# Logarithmic self-limiting of hot-carrier damage under a drain spacer

Charge trapped in the spacer above the drain extension repels the hot electrons that would be trapped next. If this raises their barrier in proportion to the trapped charge, and the energy distribution of the electrons has an exponential tail, the damage rate falls exponentially with the damage already done. The damage then grows as the logarithm of time, and its apparent power-law exponent falls steadily. The derivation starts from the carrier energies, so that the dependence on drain voltage follows as well.

## Premises and conventions

The system is a model n-channel transistor under constant gate and drain voltage. The elementary charge $q$ is positive, $\ln$ is the natural logarithm, and $\varepsilon$ is the absolute permittivity of the spacer dielectric. Areal densities count particles per unit area.

1. **Heating.** Electrons enter a region of length $\ell$ and uniform field magnitude $F=(V_D-V_{\rm sat})/\ell$ with zero kinetic energy. Here $V_D$ is the drain voltage, and $V_{\rm sat}$, the voltage at the entrance of the region, does not depend on $V_D$. Collisions are independent, with probability $dx/\lambda$ in a path element $dx$. Each one reduces the kinetic energy to zero, after which the electron is accelerated along the field again.
2. **Injection.** At the end of the region some electrons are turned towards the spacer without loss of energy. Let $K$ be the number of electrons per unit area and time that would be turned, cross into the spacer and be captured if there were no barrier. $K$ does not depend on electron energy, drain voltage or damage.
3. **Trapping.** Captured electrons form a uniform sheet of areal density $N$ at depth $s$ in the spacer. They are not released. An electron must pass over the barrier to reach the sheet; tunnelling and energy loss in the dielectric are left out.
4. **Electrostatics.** Before stress the dielectric is free of field, and its barrier height is $\Phi_0$, counted from the conduction-band edge at the semiconductor surface. The image charge of the sheet lies wholly in the drain extension, so the field beyond the sheet stays zero. The damage leaves $F$ and the electron energies at the surface unchanged.
5. **Readout.** The extension initially holds $n_s$ mobile electrons per unit area, and their mobility is fixed.

By premises 4 and 5, a trapped density $N$ removes an equal density of mobile electrons. The sheet conductance of the damaged extension therefore falls from a value proportional to $n_s$ to one proportional to $n_s-N$. Its fractional loss is taken as the damage:

$$D=\frac{N}{n_s},\qquad D(0)=0 .$$

## From carrier energies to the rate law

**The energy tail.** An electron leaves the heating region with kinetic energy at least $E$ if it has made no collision over the last distance $\delta=E/(qF)$. Divide this distance into $m$ equal parts. The probability of no collision is

$$\lim_{m\to\infty}\left(1-\frac{\delta}{m\lambda}\right)^m=e^{-\delta/\lambda}.$$

Hence, for $0\le E\le qF\ell$,

$$P(\text{energy}\ge E)=e^{-E/w},\qquad w=qF\lambda=\frac{q\lambda}{\ell}\,(V_D-V_{\rm sat}). \tag{1}$$

For $E>qF\ell$ the probability is zero, because the field region supplies no more than $qF\ell$.

**The barrier.** Let $x$ run from the semiconductor surface into the spacer. The sheet carries charge $-qN$ per unit area. Gauss's law across it, with zero field on the far side, gives the field between surface and sheet:

$$\varepsilon\left[0-\mathcal E\right]=-qN\quad\Longrightarrow\quad \mathcal E=\frac{qN}{\varepsilon}.$$

The potential at the sheet relative to the surface is $-\int_0^s\mathcal E\,dx=-qNs/\varepsilon$. An electron has charge $-q$, so its energy at the sheet is raised, and the barrier becomes

$$\Phi(N)=\Phi_0+\frac{q^2sN}{\varepsilon}. \tag{2}$$

**The rate.** The capture rate is $K$ times the probability that an electron has at least the energy $\Phi(N)$:

$$\frac{dN}{dt}=K\exp\left[-\frac{1}{w}\left(\Phi_0+\frac{q^2sN}{\varepsilon}\right)\right],\qquad \Phi(N)\le qF\ell .$$

Division by $n_s$ and the substitution $N=n_sD$ give

$$\boxed{\frac{dD}{dt}=A\,e^{-BD}},\qquad A=\frac{K}{n_s}e^{-\Phi_0/w},\qquad B=\frac{q^2sn_s}{\varepsilon w}. \tag{3}$$

$A$ is the initial damage rate. $1/B$ is the damage that lowers the rate by a factor $e$. Since $w$ is proportional to $V_D-V_{\rm sat}$, a higher drain voltage increases $A$ and decreases $B$: the electrons start to do damage faster, and a given trapped charge hinders them less.

## Solution for constant stress

Multiply (3) by $e^{BD}$ and integrate from the fresh state:

$$\int_0^D e^{BD'}\,dD'=\int_0^t A\,dt'
\quad\Longrightarrow\quad
\frac{e^{BD}-1}{B}=At .$$

Solving for $D$ gives

$$\boxed{D(t)=\frac1B\ln\left(1+\frac t\tau\right)},\qquad
\tau=\frac{1}{AB}=\frac{\varepsilon w}{q^2sK}\,e^{\Phi_0/w}. \tag{4}$$

Differentiation confirms the result: $dD/dt=A/(1+ABt)$, and $e^{-BD}=1/(1+ABt)$. At $t=\tau$ the rate has fallen to half its initial value. The density $n_s$ cancels from $\tau$, because it converts trapped charge into conductance loss without affecting the trapping.

For $t\ll\tau$, the expansion $\ln(1+t/\tau)=t/\tau-\dots$ gives $D\simeq At$. For late times, write

$$D=\frac1B\left[\ln\frac t\tau+\ln\left(1+\frac\tau t\right)\right].$$

The second term tends to zero as $t/\tau$ grows, and each further decade of time then adds a damage approaching

$$\Delta D_{\rm dec}=\frac{\ln 10}{B}=\frac{\varepsilon w\ln 10}{q^2sn_s}.$$

This late slope is proportional to $V_D-V_{\rm sat}$. The factor $e^{-\Phi_0/w}$, which governs the initial rate, enters the late damage through $\ln\tau$.

**Where growth stops.** Equation (4) by itself has no upper bound. The energy limit in (1) supplies one. Trapping ends when $\Phi(N)$ reaches $qF\ell$ and no electron can pass the barrier any more. From (2), this happens at

$$D_{\rm stop}=\frac{\varepsilon\,(qF\ell-\Phi_0)}{q^2sn_s},\qquad
t_{\rm stop}=\tau\left[\exp\left(\frac{qF\ell-\Phi_0}{w}\right)-1\right]. \tag{5}$$

The logarithmic law thus holds for $0\le t\le t_{\rm stop}$, provided that $\Phi_0<qF\ell$ and $D_{\rm stop}<1$. Afterwards $D$ stays at $D_{\rm stop}$.

## The apparent power-law exponent

On double-logarithmic axes the local slope of the damage curve is $n=d\ln D/d\ln t=(t/D)\,dD/dt$. With $u=t/\tau=ABt$, equation (4) gives

$$\boxed{n=\frac{u}{(1+u)\ln(1+u)}}. \tag{6}$$

A reading proportional to $D$ has the same exponent, since a constant factor adds a constant to $\ln D$.

To see how $n$ changes, set $y=BD=\ln(1+u)$. Then $u/(1+u)=1-e^{-y}$, and

$$n=\frac{1-e^{-y}}{y}=\int_0^1 e^{-y\xi}\,d\xi . \tag{7}$$

For every $\xi>0$ the integrand decreases as $y$ increases, so $n$ falls strictly with $y$ and hence with time. As $y\to0$ the integral tends to 1. For $y>0$ it is positive and smaller than $1/y$, so it tends to 0 as $y\to\infty$. The exponent of the logarithmic law therefore falls from 1 towards 0 without settling at an intermediate value. It passes $1/2$ once, at $y=$ 1.59, which corresponds to $t/\tau=$ 3.92.

**Two comparisons between voltages.** Equation (7) shows that $n$ depends on the product $BD$. At equal damage, the higher drain voltage has the smaller $B$ and therefore the larger exponent. At equal time the order is reversed if $w<\Phi_0$. From (4),

$$\frac{d\ln\tau}{dw}=\frac1w-\frac{\Phi_0}{w^2}<0 ,$$

so the higher voltage has the shorter $\tau$, the larger $u$ and the smaller exponent. A statement that the exponent rises or falls with drain voltage thus needs to say whether time or damage is held fixed.

**Slope across a whole window.** The line through two points $(t_1,D_1)$ and $(t_2,D_2)$ on double-logarithmic axes has the slope

$$\bar n=\frac{\ln(D_2/D_1)}{\ln(t_2/t_1)}=\frac{1}{\ln(t_2/t_1)}\int_{\ln t_1}^{\ln t_2}n\,d\ln t . \tag{8}$$

It is the average of $n$ over logarithmic time and lies between the exponents at the two ends.

## Finding $B$ and $\tau$ from two readings

Let $D_1$ and $D_2$ be read at times $t_1<t_2$ at one voltage. Equation (4) in the form $e^{BD}-1=t/\tau$ eliminates $\tau$:

$$\frac{e^{BD_2}-1}{e^{BD_1}-1}=\frac{t_2}{t_1}. \tag{9}$$

The left side tends to $D_2/D_1$ as $B\to0$ and to infinity as $B\to\infty$. It also increases with $B$. Its logarithmic derivative is the difference of the values of

$$\frac{\partial}{\partial B}\ln(e^{BD}-1)=\frac{D}{1-e^{-BD}}=\frac{1}{B\,n(BD)}$$

at $D_2$ and $D_1$. Since $n$ falls with $BD$, the value at $D_2$ is the larger. Equation (9) therefore has one positive root $B$ whenever $1<D_2/D_1<t_2/t_1$. Then $\tau=t_1/(e^{BD_1}-1)$. With $B$ and $\tau$ found for each voltage, a plot of $BD$ against $t/\tau$ brings all curves onto $\ln(1+t/\tau)$.

## Lifetime and its projection

Let failure be defined by $D=D_c$, with $D_c\le D_{\rm stop}$. Equation (4) gives the lifetime

$$t_c=\tau\left(e^{BD_c}-1\right). \tag{10}$$

**Projection in time.** Because $n$ decreases with $\ln t$, the curve of $\ln D$ against $\ln t$ is strictly concave and lies below each of its tangents. A power law fitted to the value $D_m$ and slope $n_m$ at time $t_m$ is such a tangent. It predicts

$$t_p=t_m\left(\frac{D_c}{D_m}\right)^{1/n_m}<t_c\qquad(D_c\ne D_m). \tag{11}$$

Under the present premises, power-law projection underestimates the lifetime.

**Projection in voltage.** Let $\Phi_c=\Phi_0+q^2sn_sD_c/\varepsilon$ be the barrier at failure. Inserting $\tau$ and $B$ into (10) gives

$$t_c=\frac{\varepsilon w}{q^2sK}\left(e^{\Phi_c/w}-e^{\Phi_0/w}\right)
=\frac{\varepsilon}{q^2sK}\int_{\Phi_0}^{\Phi_c}e^{\Phi/w}\,d\Phi .$$

Differentiate the logarithm of the integral with respect to $1/w$:

$$\Phi_{\rm app}=\frac{d\ln t_c}{d(1/w)}
=\frac{\int_{\Phi_0}^{\Phi_c}\Phi\,e^{\Phi/w}\,d\Phi}{\int_{\Phi_0}^{\Phi_c}e^{\Phi/w}\,d\Phi}
=\Phi_0-w+\frac{\Phi_c-\Phi_0}{1-e^{-(\Phi_c-\Phi_0)/w}} . \tag{12}$$

This is a weighted mean of the barrier over the course of the damage, so $\Phi_0<\Phi_{\rm app}<\Phi_c$. The slope of $\ln t_c$ against $1/w$ yields a barrier above that of the fresh device, and one that depends on the failure criterion.

## Change of drain voltage during stress

Suppose that damage $D_0$ is present when a new voltage, with constants $A_2$, $B_2$ and $\tau_2=1/(A_2B_2)$, is applied. Integrating (3) from $D_0$ over the time $t'$ since the change gives

$$D(t')=\frac{1}{B_2}\ln\left(e^{B_2D_0}+\frac{t'}{\tau_2}\right), \tag{13}$$

as long as the barrier stays within the energy limit of the new voltage. The earlier stress acts like a time $t_{\rm eq}=\tau_2(e^{B_2D_0}-1)$ already spent at the new voltage. Its details enter through $D_0$ alone, because the rate law contains no other record of the past.

## Numerical illustration

A model transistor is stressed from 1 s to 100000 s at drain voltages of 5 V, 6 V and 7 V. The following parameters are assumed:

- heating region: $V_{\rm sat}=$ 1 V, $\ell=$ 100 nm, $\lambda=$ 8 nm;
- spacer: $\Phi_0=$ 3 eV, $s=$ 5 nm, relative permittivity 4;
- supply and readout: $K=$ 2 × 10¹² cm⁻² s⁻¹, $n_s=$ 5 × 10¹³ cm⁻².

All results below belong to this model. Equations (1), (3), (4) and (6) give the damage and exponent at the two ends of the stress:

| $V_D$ (V) | $w$ (eV) | $\tau$ (s) | $D$ at 1 s | $n$ at 1 s | $D$ at 100000 s | $n$ at 100000 s |
|---|---|---|---|---|---|---|
| 5 | 0.320 | 8340 | 3.39 × 10⁻⁶ | 0.9999 | 0.0726 | 0.360 |
| 6 | 0.400 | 1600 | 2.21 × 10⁻⁵ | 0.9997 | 0.147 | 0.237 |
| 7 | 0.480 | 550 | 7.71 × 10⁻⁵ | 0.9991 | 0.221 | 0.191 |

At 5 V the line through the first and last points has slope $\bar n=$ 0.866, which lies between the exponents at the two ends and describes neither of them.

The failure criterion is set at $D_c=$ 0.08. Equations (5), (7) and (10) then give:

| $V_D$ (V) | Time at which $n=1/2$ (s) | $t_c$ (s) | $n$ at $D_c$ | $t_{\rm stop}$ (s) |
|---|---|---|---|---|
| 5 | 3.27 × 10⁴ | 1.33 × 10⁵ | 0.333 | 1.81 × 10⁵ |
| 6 | 6270 | 1.38 × 10⁴ | 0.396 | 2.36 × 10⁵ |
| 7 | 2160 | 3070 | 0.450 | 2.84 × 10⁵ |

The exponent at the end of stress falls with drain voltage, while the exponent at equal damage rises with it, as derived above. Every $t_{\rm stop}$ lies beyond both the stress window and the corresponding lifetime, so the logarithmic law applies to all entries.

At 5 V the lifetime lies beyond the stress window and has to be projected. If the test were ended at 1000 s, the damage would be 0.00320 and the local exponent 0.945. The power law (11) would predict failure after 3.01 × 10⁴ s, whereas (10) gives 1.33 × 10⁵ s, longer by a factor of 4.41.

The plot below shows the damage (4) against stress time at the three drain voltages, with the other parameters as assumed above, and the power law matched to the 5 V curve at 1000 s. All three damage curves flatten with time on the double-logarithmic axes, and at the higher voltages they do so earlier. The power law continues straight and reaches the failure criterion $D_c=$ 0.08 well before the 5 V curve does.

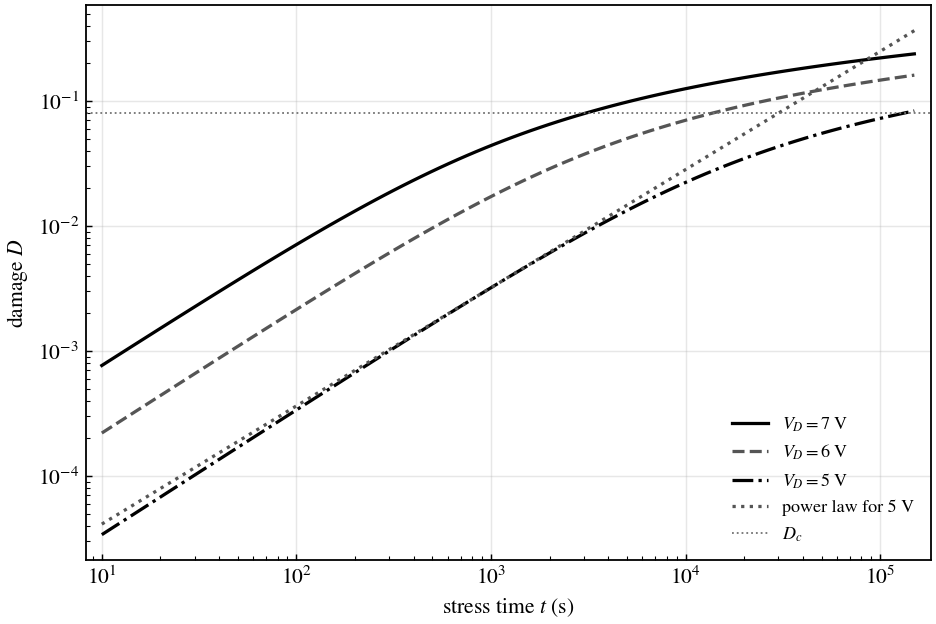

The lifetimes at 5 V and 6 V give an apparent barrier of $\ln(t_{c,1}/t_{c,2})/(1/w_1-1/w_2)=$ 3.63 eV. It lies between the fresh barrier of 3 eV and the barrier at failure of 3.90 eV, as (12) requires.